# Electron-temperature control of fragmentation branching

## 1. Premises and result

Two electron-impact channels compete for the same feed molecule:

$$
\text{1:}\quad e+\mathrm{NF_3}\to \mathrm{NF_2}+\mathrm F+e,
\qquad
\text{2:}\quad e+\mathrm{NF_3}\to \mathrm{NF}+2\,\mathrm F+e .
$$

Channel $i$ occurs $k_i n_e n$ times per unit volume and time, where $n_e$ is the electron density and $n$ the NF₃ density. This defines the rate coefficient $k_i$.

**Conventions.**

- $T_e$ is Boltzmann's constant times the electron temperature, hence an energy. It is quoted in eV, as are the electron energy $E=mv^2/2$ and the thresholds $E_i$.
- In a speed such as $\sqrt{2E/m}$, the energy and the electron mass $m$ are taken in one coherent system of units.
- The channels are taken to have $\Delta E=E_2-E_1>0$.
- The branching ratio is $\rho=k_1/k_2$.

**Premises.**

- **P1.** The electrons have the isotropic Maxwellian velocity distribution, normalised to one:

$$
\Phi(\mathbf v)=\left(\frac{m}{2\pi T_e}\right)^{3/2}e^{-E/T_e}. \tag{1}
$$

- **P2.** The molecule is at rest and does not recoil, so the collision speed is $v$ and the collision energy is $E$. Each dissociation results from a single collision.
- **P3.** The cross sections have the line-of-centres form, with high-energy limits $\sigma_i$:

$$
Q_i(E)=\begin{cases}\sigma_i\,(1-E_i/E), & E>E_i,\\ 0, & E\le E_i.\end{cases} \tag{2}
$$

- **P4.** The parameters $\sigma_i$ and $E_i$ do not depend on $T_e$.

**Result.**

$$
\boxed{\;\rho=\frac{k_1}{k_2}=\frac{\sigma_1}{\sigma_2}\exp\!\left(\frac{E_2-E_1}{T_e}\right),\qquad
\frac{1}{\rho}\frac{d\rho}{dT_e}=-\frac{E_2-E_1}{T_e^{2}}\;} \tag{3}
$$

The relative change is per unit of $T_e$, so its unit is eV⁻¹. Raising $T_e$ shifts the branching toward the channel with the higher threshold.

Route A averages the cross section (2) over electron energies. Route B counts electrons crossing a surface and obtains the rates without using (2).

## 2. Route A: average over the energy distribution

**A1. Energy distribution.** By isotropy, the fraction of electrons with speeds between $v$ and $v+dv$ is $4\pi v^2\Phi\,dv$. Substitute $v=\sqrt{2E/m}$ and $dv=dE/\sqrt{2mE}$. The fraction becomes $f(E)\,dE$, with

$$
f(E)=\frac{2}{\sqrt\pi}\,\frac{\sqrt E}{T_e^{3/2}}\,e^{-E/T_e},\qquad \int_0^\infty f\,dE=1. \tag{4}
$$

The mean speed is

$$
\bar v=\int_0^\infty\sqrt{\frac{2E}{m}}\,f(E)\,dE=\sqrt{\frac{8T_e}{\pi m}} . \tag{5}
$$

**A2. Rate integral.** By P2, electrons of energy $E$ contribute $Q_i(E)\,v$ to the rate coefficient. Therefore

$$
k_i=\int_0^\infty Q_i(E)\sqrt{\frac{2E}{m}}\,f(E)\,dE . \tag{6}
$$

The factor $\sqrt E$ of the speed and the factor $\sqrt E$ of the distribution combine to $E$. The constants combine to $\sqrt{8/\pi m}\;T_e^{-3/2}=\bar v/T_e^2$. For any cross section,

$$
k_i=\frac{\bar v}{T_e^{2}}\int_0^\infty E\,Q_i(E)\,e^{-E/T_e}\,dE . \tag{7}
$$

The integral is the Laplace transform of $E\,Q_i(E)$ at the argument $1/T_e$.

**A3. Shift to threshold.** By P3, $E\,Q_i=\sigma_i(E-E_i)$ above threshold and zero below. Introduce the excess energy $w=E-E_i$:

$$
\int_{E_i}^\infty\sigma_i\,(E-E_i)\,e^{-E/T_e}\,dE
=\sigma_i\,e^{-E_i/T_e}\int_0^\infty w\,e^{-w/T_e}\,dw .
$$

One integration by parts gives

$$
\int_0^\infty w\,e^{-w/T_e}\,dw=T_e\int_0^\infty e^{-w/T_e}\,dw=T_e^2 .
$$

This cancels the $T_e^{-2}$ in (7):

$$
k_i=\sigma_i\,\bar v\,e^{-E_i/T_e}. \tag{8}
$$

**A4. Ratio.** The same electrons drive both channels, so $\bar v$ cancels:

$$
\rho=\frac{\sigma_1\,e^{-E_1/T_e}}{\sigma_2\,e^{-E_2/T_e}}=\frac{\sigma_1}{\sigma_2}\,e^{\Delta E/T_e}.
$$

**A5. Slope.** Take the logarithm of (8) and differentiate, using P4 and $\bar v\propto T_e^{1/2}$:

$$
\frac{d\ln k_i}{dT_e}=\frac{1}{2T_e}+\frac{E_i}{T_e^2}. \tag{9}
$$

Both rate coefficients rise with $T_e$. The term $1/2T_e$ is common to them and drops out of the difference, which leaves $d\ln\rho/dT_e=-\Delta E/T_e^2$. Both parts of (3) follow.

## 3. Route B: one-way flux through a reaction surface

**B1. Collision rule.** Replace P3 by a mechanical model.

- The molecule is enclosed by a fixed convex surface. Electrons move freely, on straight lines, until they reach it.
- The surface carries two non-overlapping patches, of areas $A_1$ and $A_2$.
- Let $u$ be the velocity component along the inward normal at the point of arrival, and $\varepsilon=mu^2/2$ the normal energy.
- An electron that arrives on patch $i$ with $\varepsilon>E_i$ causes dissociation by channel $i$. Any other arrival causes none.
- The areas and thresholds do not depend on $T_e$.

For a sphere the normal is the line of centres of electron and molecule. Since the patches do not overlap, no collision is counted in both channels.

**B2. Distribution at the surface.** Trace an arriving electron backward along its straight path. By convexity the path does not meet the surface again, so the electron comes from the undisturbed gas. The inward-moving electrons therefore have the distribution (1).

Choose Cartesian axes along the normal and two tangents of a surface element. The energy is a sum of three squares, so (1) factorises:

$$
\Phi=g(u)\,g(v_{t1})\,g(v_{t2}),\qquad
g(u)=\sqrt{\frac{m}{2\pi T_e}}\;e^{-mu^2/2T_e}. \tag{10}
$$

The collision rule puts no condition on the tangential components. Each of their factors integrates to one, and a one-dimensional problem remains.

**B3. Flux above threshold.** Electrons with normal velocity $u>0$ reach the element $dA$ within a time $dt$ if they start in a volume $u\,dt\,dA$. Those with $\varepsilon>E_i$ have $u>u_i=\sqrt{2E_i/m}$. Their flux density is

$$
J_i=n_e\int_{u_i}^\infty u\,g(u)\,du .
$$

From (10), $u\,g=-(T_e/m)\,dg/du$. The integrand is a total derivative:

$$
J_i=n_e\,\frac{T_e}{m}\,g(u_i)=n_e\sqrt{\frac{T_e}{2\pi m}}\;e^{-E_i/T_e}. \tag{11}
$$

By isotropy, $J_i$ is the same at every point of the patch. One molecule dissociates by channel $i$ at the rate $A_iJ_i$, and by definition this rate is $k_in_e$. Hence

$$
k_i=A_i\sqrt{\frac{T_e}{2\pi m}}\;e^{-E_i/T_e},\qquad
\rho=\frac{A_1}{A_2}\,e^{\Delta E/T_e}. \tag{12}
$$

**B4. Slope from the energy of the reacting electrons.** The slope can be found without differentiating (12). Write the rate coefficient as a velocity average,

$$
k_i=\int \chi_i(\mathbf v)\,\Phi(\mathbf v)\,d^3v ,
$$

where $\chi_i$ is the integral of $u$ over the part of patch $i$ on which $u>u_i$. The weight $\chi_i$ does not contain $T_e$. From (1),

$$
\frac{\partial\Phi}{\partial T_e}=\frac{E-\tfrac32T_e}{T_e^2}\,\Phi .
$$

Differentiate under the integral and divide by $k_i$:

$$
\frac{d\ln k_i}{dT_e}=\frac{\langle E\rangle_i-\tfrac32T_e}{T_e^2}. \tag{13}
$$

Here $\langle E\rangle_i$ is the mean incident energy of the electrons that react by channel $i$, that is, the mean of $E$ with weight $\chi_i\Phi$. It has two parts.

- **Normal motion.** The flux weight is $u\,g(u)\,du\propto e^{-\varepsilon/T_e}\,d\varepsilon$, restricted to $\varepsilon>E_i$. An exponential distribution that starts at $E_i$ has the mean $E_i+T_e$.
- **Tangential motion.** The two components are not selected. Each keeps its equipartition mean $T_e/2$.

Adding them,

$$
\langle E\rangle_i=E_i+2T_e . \tag{14}
$$

Subtract (13) for channel 2 from (13) for channel 1:

$$
\frac{d\ln\rho}{dT_e}=\frac{\langle E\rangle_1-\langle E\rangle_2}{T_e^2}=-\frac{\Delta E}{T_e^2}. \tag{15}
$$

The slope measures the difference between the mean energies of the electrons that feed the two channels. The thermal part $2T_e$ is the same for both.

**B5. Areas in terms of cross sections.** It remains to express $A_i$ through $\sigma_i$. Send a beam of energy $E$ onto randomly oriented molecules. Let $\mu$ be the cosine of the angle between the beam and the inward normal of an element $dA$.

- Random orientation makes $\mu$ uniform on $[-1,1]$, with probability density $1/2$.
- For $\mu>0$ the element presents the area $\mu\,dA$ to the beam. By convexity it is not shadowed.
- The normal energy is $E\mu^2$, so reaction requires $\mu>\sqrt{E_i/E}$.

For $E\le E_i$ no orientation reacts. For $E>E_i$,

$$
Q_i(E)=\frac{A_i}{2}\int_{\sqrt{E_i/E}}^{1}\mu\,d\mu=\frac{A_i}{4}\left(1-\frac{E_i}{E}\right). \tag{16}
$$

This is (2) with $\sigma_i=A_i/4$. Thus $A_1/A_2=\sigma_1/\sigma_2$, and (12) and (15) give (3). Since $\sqrt{T_e/2\pi m}=\bar v/4$, the two routes also agree on each $k_i$ separately.

## 4. What each route assumes

Both routes use P1, P2 and P4. They differ in how the collision enters and in which property of the Maxwellian does the work.

| | Route A | Route B |
|---|---|---|
| Collision input | the function $Q_i(E)$ | patch areas and a rule on normal energy |
| Trajectories | not specified | classical and straight up to a convex surface |
| Status of (2) | premise | consequence, for random orientation |
| Property of the Maxwellian | an energy shift gives a constant factor | the Cartesian components factorise |
| Competition of channels | contained in the given $Q_i$ | non-overlapping patches |
| Origin of the slope | derivative of the closed form | mean energy of the reacting electrons |

### Route A: a common shape above threshold

Route A specifies no mechanism, so it covers any collision process whose cross sections are (2). Its ratio needs less than (2). Suppose

$$
E\,Q_i(E)=\sigma_i\,h(E-E_i),
$$

with one non-negative function $h$ for both channels, zero for negative argument and with a finite, non-zero Laplace transform. The shift of step A3 gives

$$
k_i=\sigma_i\,e^{-E_i/T_e}\;\frac{\bar v}{T_e^2}\int_0^\infty h(w)\,e^{-w/T_e}\,dw .
$$

The integral is common to both channels and cancels, so (3) holds for every such $h$. The line-of-centres form is the case $h(w)=w$.

A shift of $Q_i$ itself, in place of $E\,Q_i$, does not suffice. Take step cross sections, $Q_i=\sigma_i$ for $E>E_i$ and zero below. Equation (7) gives $k_i=\sigma_i\bar v\,(1+E_i/T_e)\,e^{-E_i/T_e}$, and so

$$
\rho_{\rm step}=\rho\,\frac{T_e+E_1}{T_e+E_2},\qquad
\frac{d\ln\rho_{\rm step}}{dT_e}=-\frac{\Delta E}{T_e^2}+\frac{\Delta E}{(T_e+E_1)(T_e+E_2)}, \tag{17}
$$

with $\rho$ from (3). Because $(T_e+E_1)(T_e+E_2)>T_e^2$, this slope is still negative but smaller in magnitude.

### Route B: a rule on the normal energy

Route B assumes that the normal energy decides the reaction and that the tangential energy plays no part. The shape of the convex surface drops out: (12) and (16) contain it through the patch areas alone. Random orientation is used in B5 but not in (12), because the electrons are already isotropic.

The rule is sufficient for (3) but not necessary, since any admissible $h$ gives the same ratio. A branching ratio that obeys (3) therefore does not establish the surface model.

### Both routes: a Maxwellian above the lower threshold

Keep P3 and let $f(E)$ be any continuous energy distribution with finite mean. Equation (6) becomes

$$
k_i=\sigma_i\sqrt{\frac2m}\;K(E_i),\qquad
K(E_t)=\int_{E_t}^\infty (E-E_t)\,\frac{f(E)}{\sqrt E}\,dE . \tag{18}
$$

Electrons below $E_1$ enter neither rate. If $f=C\sqrt E\,e^{-E/T_t}$ for $E\ge E_1$, then $K(E_i)=C\,T_t^2\,e^{-E_i/T_t}$. The constant $C$ cancels in the ratio, and (3) holds with the tail temperature $T_t$ in place of $T_e$.

For the converse, differentiate $K$ twice with respect to the threshold:

$$
K''(E_t)=\frac{f(E_t)}{\sqrt{E_t}} . \tag{19}
$$

If the ratio in (3) holds for every pair of thresholds in an interval, then $K\propto e^{-E_t/T_e}$ there. By (19), $f\propto\sqrt E\,e^{-E/T_e}$ in that interval.

The mean energy alone does not fix the branching. Take the Druyvesteyn form $f\propto\sqrt E\,e^{-E^2/W^2}$, whose mean energy is $W\,\Gamma(5/4)/\Gamma(3/4)$, with $\Gamma$ the gamma function. With $x_i=E_i/W$, equation (18) gives

$$
\rho_{\rm D}=\frac{\sigma_1}{\sigma_2}\;
\frac{e^{-x_1^2}-\sqrt\pi\,x_1\operatorname{erfc}x_1}{e^{-x_2^2}-\sqrt\pi\,x_2\operatorname{erfc}x_2}. \tag{20}
$$

Section 5 compares (20) with (3) at equal mean energy.

## 5. Radical balance in a two-channel NF₃ model

### Sources and fluorine yield

The stoichiometry of the two channels gives the production rates per unit volume:

$$
S_{\rm NF_2}=k_1n_en,\qquad S_{\rm NF}=k_2n_en,\qquad S_{\rm F}=(k_1+2k_2)\,n_en .
$$

So $S_{\rm NF_2}/S_{\rm NF}=\rho$, independent of $n_e$ and $n$. At fixed $T_e$, a change of electron density scales all three sources by the same factor.

Assume further that NF₂ and NF have no other sources and are lost by first-order processes, with constant frequencies $\nu_{\rm NF_2}$ and $\nu_{\rm NF}$. In the steady state,

$$
\frac{n_{\rm NF_2}}{n_{\rm NF}}=\frac{\nu_{\rm NF}}{\nu_{\rm NF_2}}\,\rho .
$$

This density ratio then has the relative slope given in (3).

The branching fractions are $b_2=1/(1+\rho)$ and $b_1=1-b_2$. The number of F atoms released per dissociation, and its slope, are

$$
Y=b_1+2b_2=1+\frac{1}{1+\rho},\qquad
\frac{dY}{dT_e}=b_1b_2\,\frac{\Delta E}{T_e^2}>0 . \tag{21}
$$

Within the model, $Y$ rises from 1 as $T_e\to0$ toward $1+\sigma_2/(\sigma_1+\sigma_2)$ as $T_e\to\infty$.

The ratio $\rho$ falls monotonically toward $\sigma_1/\sigma_2$. It therefore passes through one if and only if $\sigma_2>\sigma_1$, and does so at

$$
T_*=\frac{\Delta E}{\ln(\sigma_2/\sigma_1)} . \tag{22}
$$

For a finite change from $T_e$ to $T_e'$, the cross-section ratio cancels:

$$
\frac{\rho(T_e')}{\rho(T_e)}=\exp\!\left[-\frac{\Delta E\,(T_e'-T_e)}{T_e\,T_e'}\right]. \tag{23}
$$

### Numbers

Take the assumed parameters $E_1$ = 8 eV, $E_2$ = 12 eV, $\sigma_1$ = 10⁻¹⁶ cm² and $\sigma_2$ = 2 × 10⁻¹⁶ cm². All values below belong to this model and are not data for NF₃. Equations (8), (3) and (21) give:

| $T_e$ (eV) | $k_1$ (cm³/s) | $k_2$ (cm³/s) | $\rho$ | $d\ln\rho/dT_e$ (eV⁻¹) | $Y$ |
|---|---|---|---|---|---|
| 2 | 1.73 × 10⁻¹⁰ | 4.69 × 10⁻¹¹ | 3.69 | −1 | 1.21 |
| 3 | 8.05 × 10⁻¹⁰ | 4.25 × 10⁻¹⁰ | 1.90 | −0.444 | 1.35 |
| 4 | 1.81 × 10⁻⁹ | 1.33 × 10⁻⁹ | 1.36 | −0.250 | 1.42 |
| 8 | 6.96 × 10⁻⁹ | 8.45 × 10⁻⁹ | 0.824 | −0.0625 | 1.55 |

- **Crossover.** By (22) the channels are equally fast at $T_*$ = 5.77 eV. Below it NF₂ is produced faster than NF, and above it NF is produced faster.
- **Finite change.** Raising $T_e$ from 3 to 4 eV multiplies $\rho$ by 0.717, from (23).
- **Fluorine source.** Write $S_{\rm F}=(k_1+k_2)\,Y\,n_en$. At fixed $n_en$, the same change multiplies $k_1+k_2$ by 2.56 and $Y$ by 1.06, hence $S_{\rm F}$ by 2.71. The total dissociation rate contributes more to this rise than the shift in branching does.
- **Changing P3.** At $T_e$ = 3 eV, step cross sections with the same $\sigma_i$ and $E_i$ give, by (17), a ratio of 1.39 and a slope of −0.420 eV⁻¹. The line-of-centres values are 1.90 and −0.444 eV⁻¹.
- **Changing P1.** The Maxwellian at $T_e$ = 3 eV has the mean energy $\tfrac32T_e$ = 4.50 eV. A Druyvesteyn distribution with that mean has $W$ = 6.08 eV, and (20) gives $\rho_{\rm D}$ = 7.78. This exceeds the Maxwellian value of 1.90: at this mean energy of 4.50 eV, the Druyvesteyn distribution sends a smaller share of the dissociations into NF + 2F.

The branching ratio falls with rising $T_e$ in all three cases, plotted from (3), (17) and (20) for $E_1$ = 8 eV, $E_2$ = 12 eV and $\sigma_1/\sigma_2$ = 0.5, with the Druyvesteyn mean energy set to $\tfrac32T_e$. The ratio (3) passes through one at $T_*$ = 5.77 eV; step cross sections move this crossover to a lower $T_e$, and the Druyvesteyn distribution moves it to a higher one. The Druyvesteyn curve departs most from (3) at low $T_e$, where both thresholds lie far out in the tail of the distribution.

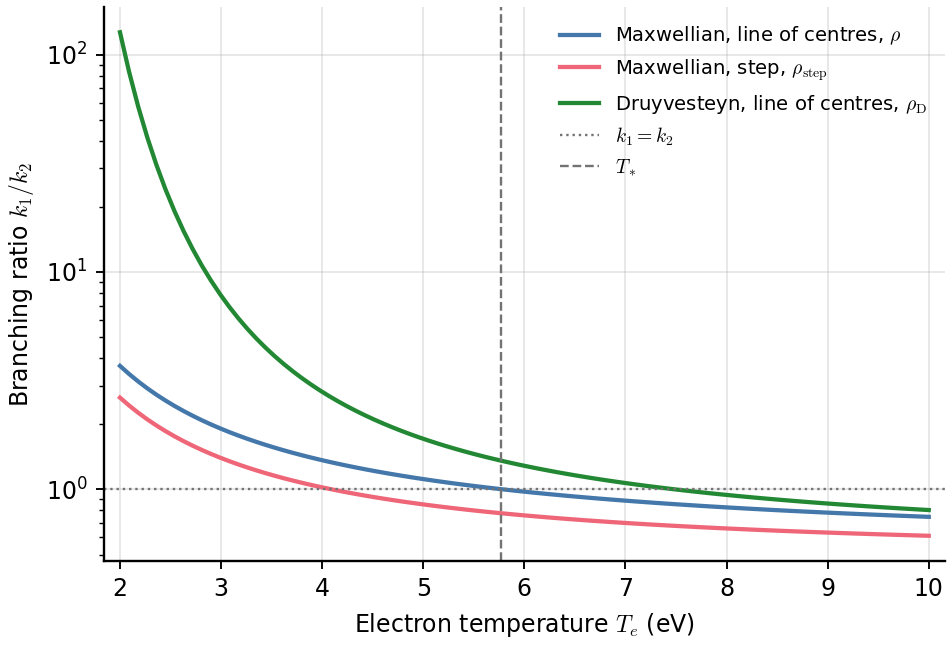

